# Reading lifetime against cooling time for a hot adduct

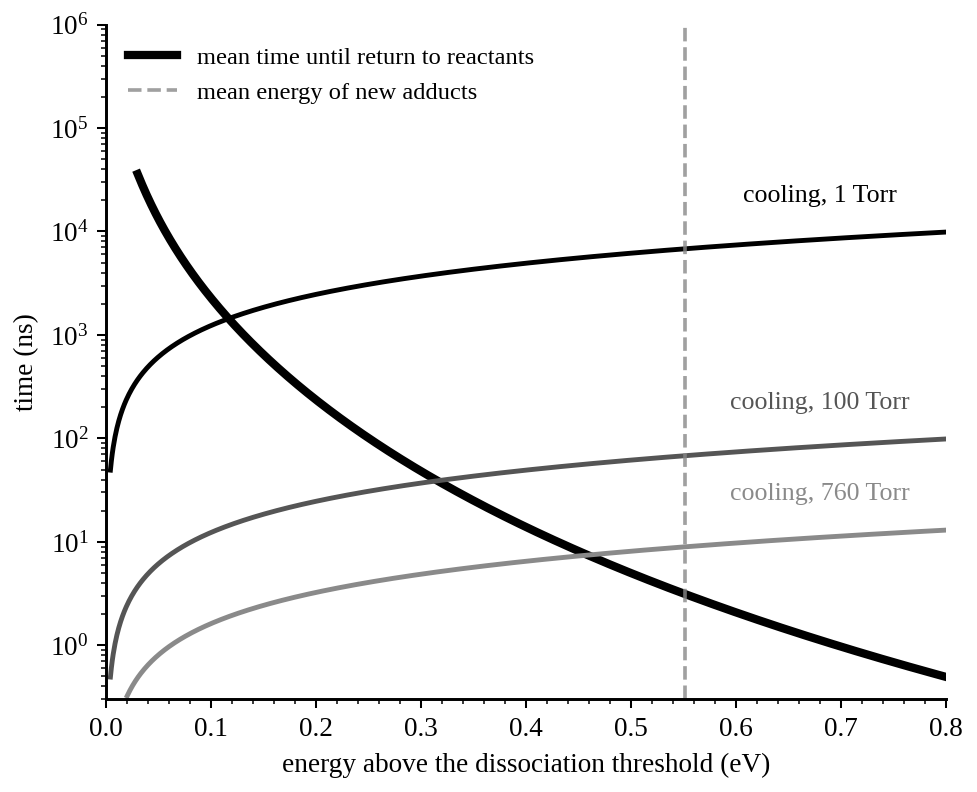

The adduct modelled here resembles the one formed when SiH₂ inserts into SiH₄ in nitrogen at 800 K. It is born with enough energy to fall apart again. The thick curve is a statistical (RRKM) lifetime from rough, harmonic, non-rotating inputs. The thin curves assume a constant mean loss per collision, so use the plot for the mechanism, not for predicted yields.

**1. Find the crossings.** Each thin curve gives the mean time to cool all the way to threshold. Left of its crossing with the thick curve, that time is shorter than the adduct's initial lifetime, and most adducts survive. Compare the crossings at 1 and 760 Torr: the safe range widens far less than the pressure rises, because the lifetime falls so steeply with energy.

**2. Start at the dashed line.** Even at 760 Torr, the crossing lies to its left. Full cooling from the mean initial energy takes about 9 ns; read the lifetime there for comparison. Those two numbers alone suggest that most adducts are lost.

**3. Use the slope.** An adduct needn't reach threshold to become safer. Follow the thick curve leftwards from the dashed line until the lifetime is ten times longer. This costs about 0.22 eV of the initial 0.55 eV. Cooling time is proportional to energy here, so at 760 Torr the step takes

$$9\ \text{ns}\times\frac{0.22}{0.55}\approx3.6\ \text{ns},$$

close to the lifetime you read in step 2. Survival is therefore a near-even contest, and a full master-equation solution of the model stabilises 47% of new adducts.

**4. Change the pressure.** At 100 Torr the same step takes about 27 ns, and an average adduct seldom lasts that long. Yet the full solution still stabilises 23%. The dashed line marks only a mean: survivors tend to start lower or lose energy faster than average.

What stabilises the adduct is thus a feedback: each loss of energy buys time for the next collision.